# Ranking heater corrections in gallium oxide

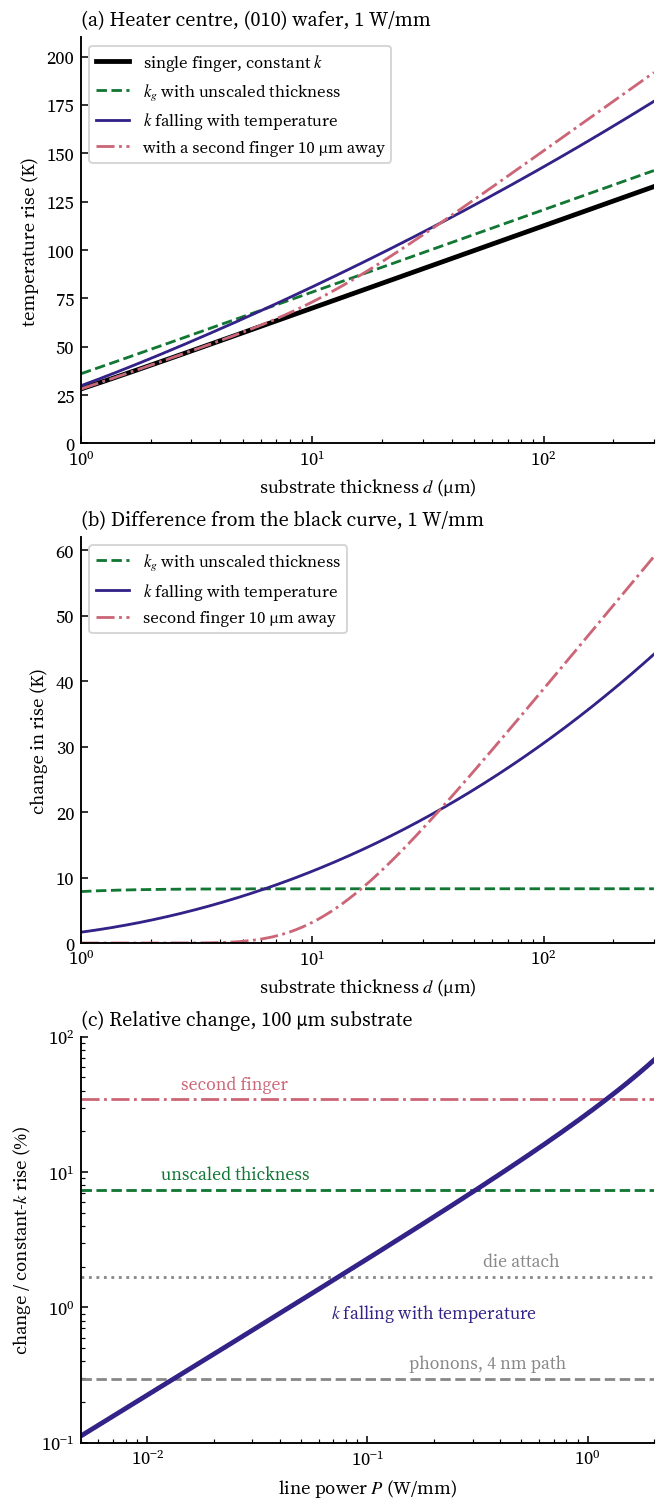

The Fourier model has a long, 1 µm wide heater on β-Ga₂O₃ above an isothermal base, with rough conductivities. $k_g$ is the geometric mean of the sideways and downward values.

## Substrate thickness

**1. Which correction leads at 1 W/mm?**

The top curve in (b) changes twice: green, blue, then salmon. Unscaled thickness is the largest error only to the left of the first change.

**2. Does the neighbour's contribution saturate?**

No. From 30 to 300 µm, salmon in (b) climbs just over 40 K, as black does in (a). Far below the pair, two fingers act as one source of double power, so the total slope doubles. This holds while the fingers are long compared with $d$.

## Power and phonons at 100 µm

**3. When is constant $k$ good to 1%?**

Up to the power where blue meets $10^0$ in (c). Black in (a) gives about 112 K per W/mm, so the finger is then only about 5 K above the base.

**4. What phonon path would matter as much as unscaled thickness?**

In (c), green lies about 25 times above dashed grey. With one shared path and fixed $k_g$, the extra rise scales with path length: $25\times4\ \text{nm}\approx100\ \text{nm}$. Phonons are negligible here only if long paths carry little heat.